# Solution key: effective collision frequency of a Coulomb-dominated Cu plasma

## Problem and conventions

Electrons (charge $-e$, mass $m$, density $n$) scatter elastically from resting, infinitely heavy Cu⁺ ions of the same density $n$. A weak uniform field $E\,e^{-i\omega t}$ drives them. Electron–electron collisions are left out, there is no magnetic field, and the isotropic part $f_0$ of the distribution is a fixed Maxwellian. The momentum-transfer collision frequency is

$$\nu(v)=\nu_0\,(v/v_T)^p,\qquad v_T=\sqrt{2kT/m},\qquad |p|<5,$$

with $p=-3$ for Coulomb scattering. SI units are used, and $x=v/v_T$, $W=\omega/\nu_0$.

The model plasma has an assumed density of 10¹² cm⁻³ and an assumed electron temperature $kT$ of 3 eV. With a Cu mass of 63.546 amu, $m/M$ is 8.63 × 10⁻⁶; the model takes the limit $m/M\to0$, so the ion mass drops out of all results below.

Find the effective collision frequency, its limits with their leading corrections, and the crossovers.

## (a) Conductivity and dimensional analysis (4 marks)

Write $f=f_0+f_1\cos\theta$, with $\theta$ measured from the field. The linearised kinetic equation gives

$$(\nu-i\omega)f_1=\frac{eE}{m}\frac{df_0}{dv}.$$

The current density $-e\int v\cos\theta\, f\,d^3v$ then yields

$$\sigma=-\frac{4\pi e^2}{3m}\int_0^\infty\frac{v^3\,(df_0/dv)}{\nu-i\omega}\,dv .$$

For $f_0=n\,\pi^{-3/2}v_T^{-3}e^{-x^2}$ this is a weighted mean:

$$\sigma=\frac{ne^2}{m}\left\langle\frac{1}{\nu-i\omega}\right\rangle,\qquad \langle g\rangle=\frac{8}{3\sqrt\pi}\int_0^\infty x^4e^{-x^2}g\,dx,\qquad \langle 1\rangle=1 .$$

Define $S=\nu_0\langle 1/(\nu-i\omega)\rangle$ and the effective collision frequency as the real part of $ne^2/(m\sigma)$:

$$\nu_{\rm eff}=\nu_0\,\mathrm{Re}\frac1S=\nu_0\,\frac{\mathrm{Re}\,S}{(\mathrm{Re}\,S)^2+(\mathrm{Im}\,S)^2}.$$

Here $\nu_0$ and $\omega$ are rates, while $v_T$ contains a length that nothing else in the list can cancel. Hence $\nu_{\rm eff}=\nu_0F_p(W)$. Temperature and density act through $\nu_0$ alone.

## (b) The two limits and the exponent $p$ (5 marks)

The moments are $\langle x^s\rangle=\Gamma(\tfrac{5+s}{2})/\Gamma(\tfrac52)$ for $s>-5$.

- **$W\to0$:** $S\to\langle x^{-p}\rangle$, so $\nu_{DC}=\dfrac{1}{\langle1/\nu\rangle}=\nu_0\dfrac{\Gamma(5/2)}{\Gamma((5-p)/2)}$.
- **$W\to\infty$:** $W^2\,\mathrm{Re}\,S\to\langle x^p\rangle$ and $W\,\mathrm{Im}\,S\to1$, so $\nu_{HF}=\langle\nu\rangle=\nu_0\dfrac{\Gamma((5+p)/2)}{\Gamma(5/2)}$.

The Cauchy–Schwarz inequality gives $1=\langle\sqrt\nu\cdot1/\sqrt\nu\rangle^2\le\langle\nu\rangle\langle1/\nu\rangle$, hence $\nu_{HF}\ge\nu_{DC}$. The ratio

$$R(p)=\frac{\nu_{HF}}{\nu_{DC}}=\frac{\Gamma(\frac{5+p}{2})\,\Gamma(\frac{5-p}{2})}{\Gamma(5/2)^2}$$

is even in $p$. It equals $32/(9\pi)$ for $p=1$. For $p=-3$,

$$\nu_{HF}=\frac{4}{3\sqrt\pi}\nu_0,\qquad \nu_{DC}=\frac{\sqrt\pi}{8}\nu_0,\qquad R=\frac{32}{3\pi},$$

which is 3.40.

**Small $|p|$.** Expanding $\ln\Gamma$ about $5/2$ cancels the odd terms and leaves

$$R=1+\tfrac14\psi'(\tfrac52)\,p^2+O(p^4),$$

where $\psi'$ is the trigamma function. The correction reaches one at $|p|=2/\sqrt{\psi'(5/2)}$, which is 2.86.

**$|p|$ near 5.** Put $\varepsilon=5-|p|$. With $\Gamma(\varepsilon/2)=(2/\varepsilon)(1-\gamma\varepsilon/2+\dots)$, where $\gamma$ is Euler's constant, and $\psi(5)=\tfrac{25}{12}-\gamma$,

$$R=\frac{2\,\Gamma(5)}{\Gamma(5/2)^2\,\varepsilon}\left[1-\tfrac{25}{24}\varepsilon+O(\varepsilon^2)\right].$$

This correction reaches one at $|p|$ equal to 4.04. The Coulomb value $|p|=3$ lies between the two marks, so the full gamma functions are used for it.

## (c) Low frequency, $p=-3$ (3 marks)

Separating real and imaginary parts,

$$\mathrm{Re}\,S=\left\langle\frac{x^3}{1+W^2x^6}\right\rangle,\qquad \mathrm{Im}\,S=\left\langle\frac{Wx^6}{1+W^2x^6}\right\rangle .$$

All positive moments exist, so

$$\mathrm{Re}\,S=\langle x^3\rangle-W^2\langle x^9\rangle+O(W^4),\qquad \mathrm{Im}\,S=W\langle x^6\rangle+O(W^3).$$

Insertion into $\nu_{\rm eff}$ gives

$$\nu_{\rm eff}=\nu_{DC}\left[1+\kappa W^2+O(W^4)\right],\qquad \kappa=\frac{\Gamma(7)}{\Gamma(4)}-\left[\frac{\Gamma(11/2)}{\Gamma(4)}\right]^2 .$$

The value of $\kappa$ is 43.9. Its sign follows from Cauchy–Schwarz, $\langle x^6\rangle^2\le\langle x^3\rangle\langle x^9\rangle$.

## (d) High frequency, $p=-3$ (5 marks)

A formal expansion in $\nu/\omega$ would have $\langle\nu^3\rangle/\omega^2$ as its next term in the real part. That moment contains $\int x^{-5}e^{-x^2}dx$ and diverges at $x=0$. The slow electrons must therefore be treated separately. Rearranged without approximation,

$$W^2\,\mathrm{Re}\,S=\frac{4}{3\sqrt\pi}\left[1-2\int_0^\infty\frac{x\,e^{-x^2}}{1+W^2x^6}\,dx\right].$$

The integral is dominated by $x\sim W^{-1/3}$, where $\nu\sim\omega$. Put $x=W^{-1/3}y$ and use

$$\int_0^\infty\frac{y\,dy}{1+y^6}=\int_0^\infty\frac{y^3\,dy}{1+y^6}=\frac{\pi}{3\sqrt3}.$$

Because $0\le1-e^{-x^2}\le x^2$, the bracket equals

$$1-cW^{-2/3}+r,\qquad c=\frac{2\pi}{3\sqrt3},\qquad 0\le r\le cW^{-4/3}.$$

For the imaginary part, $e^{-x^2}\le1$ and $\int_0^\infty y^4dy/(1+y^6)=\pi/3$ give

$$0\le1-W\,\mathrm{Im}\,S\le\frac{8\sqrt\pi}{9}W^{-5/3}.$$

This is of higher order than $W^{-4/3}$, as is the contribution of $(\mathrm{Re}\,S)^2$ to the denominator. Therefore

$$\nu_{\rm eff}=\nu_{HF}\left[1-cW^{-2/3}+O(W^{-4/3})\right],$$

with $c$ equal to 1.21. The approach to the limit follows a fractional power, set by electrons that still collide more than once per radian of the field.

## (e) Crossovers in frequency (2 marks)

The low-frequency form of $\mathrm{Re}\,\sigma$ is $ne^2/(m\nu_{DC})$; the high-frequency form is $ne^2\nu_{HF}/(m\omega^2)$. They cross at

$$\omega_c=\sqrt{\nu_{DC}\,\nu_{HF}}=\nu_0/\sqrt6\quad(p=-3).$$

For $\nu_{\rm eff}$, the leading corrections reach one at two marks:

| Mark | Formula for $W$ | Value |
|---|---|---|
| Low-frequency correction | $\kappa^{-1/2}$ | 0.151 |
| Crossing of the $\mathrm{Re}\,\sigma$ asymptotes | $6^{-1/2}$ | 0.408 |
| High-frequency correction | $c^{3/2}$ | 1.33 |

The low-frequency form requires $W$ far below the first mark, the high-frequency form $W$ far above the last.

## (f) Density and temperature (4 marks)

For Rutherford scattering with $b(v)=e^2/(4\pi\varepsilon_0mv^2)$ and impact parameters cut off at $\Lambda b$, the momentum-transfer cross section is $2\pi b^2\ln(1+\Lambda^2)$, which tends to $4\pi b^2\ln\Lambda$ for $\Lambda\gg1$. The model takes $\ln\Lambda$ at $v=v_T$ for all speeds, with the electron Debye length $\lambda_D$ as cutoff:

$$\nu_0=4\pi n b_0^2v_T\ln\Lambda,\quad b_0=\frac{e^2}{8\pi\varepsilon_0kT},\quad \lambda_D=\sqrt{\frac{\varepsilon_0kT}{ne^2}},\quad \Lambda=\frac{\lambda_D}{b_0}=(8\pi nb_0^3)^{-1/2}.$$

Thus $\nu_0/(nb_0^2v_T)$ depends on the one dimensionless group $nb_0^3$, as dimensional analysis demands. The logarithmic slopes are

$$\frac{\partial\ln\nu_0}{\partial\ln n}=1-\frac{1}{2\ln\Lambda},\qquad \frac{\partial\ln\nu_0}{\partial\ln T}=-\frac32+\frac{3}{2\ln\Lambda}.$$

At fixed $\omega$ and $\ln\Lambda>1$, dense or cold plasma tends to the DC limit; dilute or hot plasma tends to the HF limit. The boundary is $\nu_0(n,T)=\sqrt6\,\omega$.

## (g) A small neutral contribution (3 marks)

Add a speed-independent rate $\nu_n=\eta\nu_0$, so that $\nu=\nu_n+\nu_0x^{-3}$. The HF value is additive, $\nu_n+\nu_{HF}$. In the DC limit $\nu_0/\langle x^3/(1+\eta x^3)\rangle$ must be expanded.

- **$\eta\ll1$:** the DC value is $\nu_{DC}+\beta\nu_n$ to first order, with $\beta=\Gamma(\tfrac{11}{2})\Gamma(\tfrac52)/\Gamma(4)^2$, which is 1.93. The neutral rate enters with a weight above one.
- **$\eta\gg1$:** the DC value tends to $\nu_n+\nu_{HF}$, because a nearly constant total rate makes both means agree to this order.

The first-order term equals $\nu_{DC}$ at $\eta=\Gamma(4)/\Gamma(\tfrac{11}{2})$, which is 0.115.

## (h) Numbers for the model Cu plasma (4 marks)

| Quantity | Value |
|---|---|
| $v_T$ | 1.03 × 10⁶ m/s |
| $b_0$ | 0.240 nm |
| $\lambda_D$ | 12.9 µm |
| $\ln\Lambda$ | 10.9 |
| $\nu_0$ | 8.10 × 10⁶ s⁻¹ |
| $\nu_{DC}$ | 1.79 × 10⁶ s⁻¹ |
| $\nu_{HF}$ | 6.09 × 10⁶ s⁻¹ |
| $\omega_c/2\pi$ | 0.526 MHz |
| $\sigma$ at $\omega=0$ | 1.57 × 10⁴ S/m |

Putting $\nu_{HF}$ into the DC formula would make the conductivity too small by the factor $32/(3\pi)$.

The next table compares the full integral for $\nu_{\rm eff}/\nu_0$ with the leading-correction formula of part (c) in the first two rows and of part (d) in the last two.

| $\omega/2\pi$ (MHz) | $W$ | Integral | Formula |
|---|---|---|---|
| 0.01 | 0.00776 | 0.222 | 0.222 |
| 0.1 | 0.0776 | 0.245 | 0.280 |
| 0.526 | 0.408 | 0.326 | – |
| 13.56 | 10.5 | 0.608 | 0.563 |
| 2450 | 1900 | 0.746 | 0.746 |

The integral rises from row to row, from near $\nu_{DC}/\nu_0$ to near $\nu_{HF}/\nu_0$.

The reduced frequency $W=\omega/\nu_0$ is varied in the plot of the full integral for $\nu_{\rm eff}/\nu_0$, with $p=-3$ held fixed and no neutral contribution. The curve leaves the DC value, rises over several decades of $W$ and approaches the HF value only slowly from below.

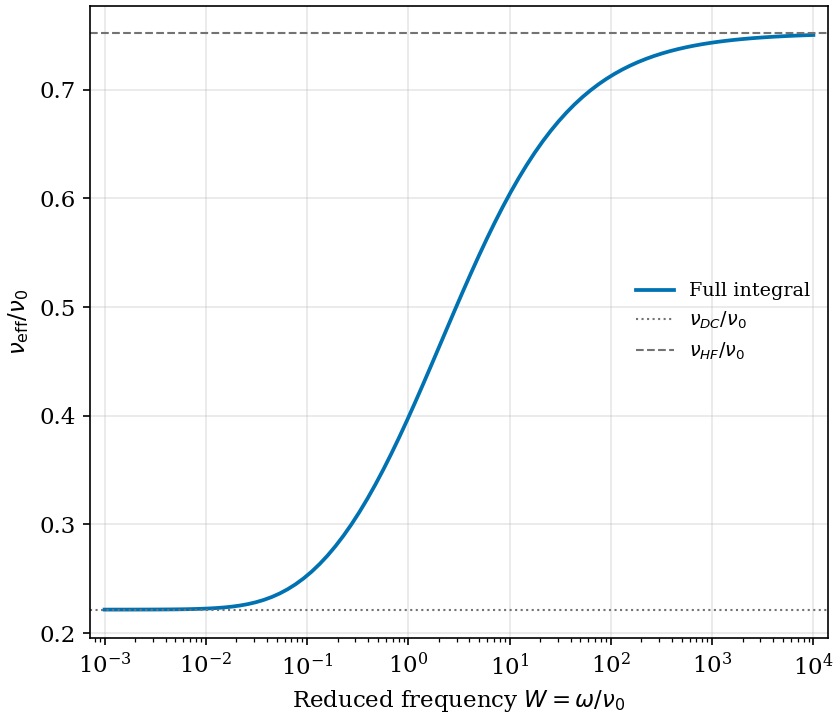

At 13.56 MHz the crossover $\omega=\omega_c$ is reached by raising the density to 3.06 × 10¹³ cm⁻³ at fixed temperature, or by lowering $kT$ to 0.262 eV at fixed density. Both values include the change of $\ln\Lambda$.

For an assumed neutral rate $\nu_n$ of 10⁵ s⁻¹, $\eta$ is 0.0123, below the mark of part (g). The first-order DC value becomes 1.99 × 10⁶ s⁻¹.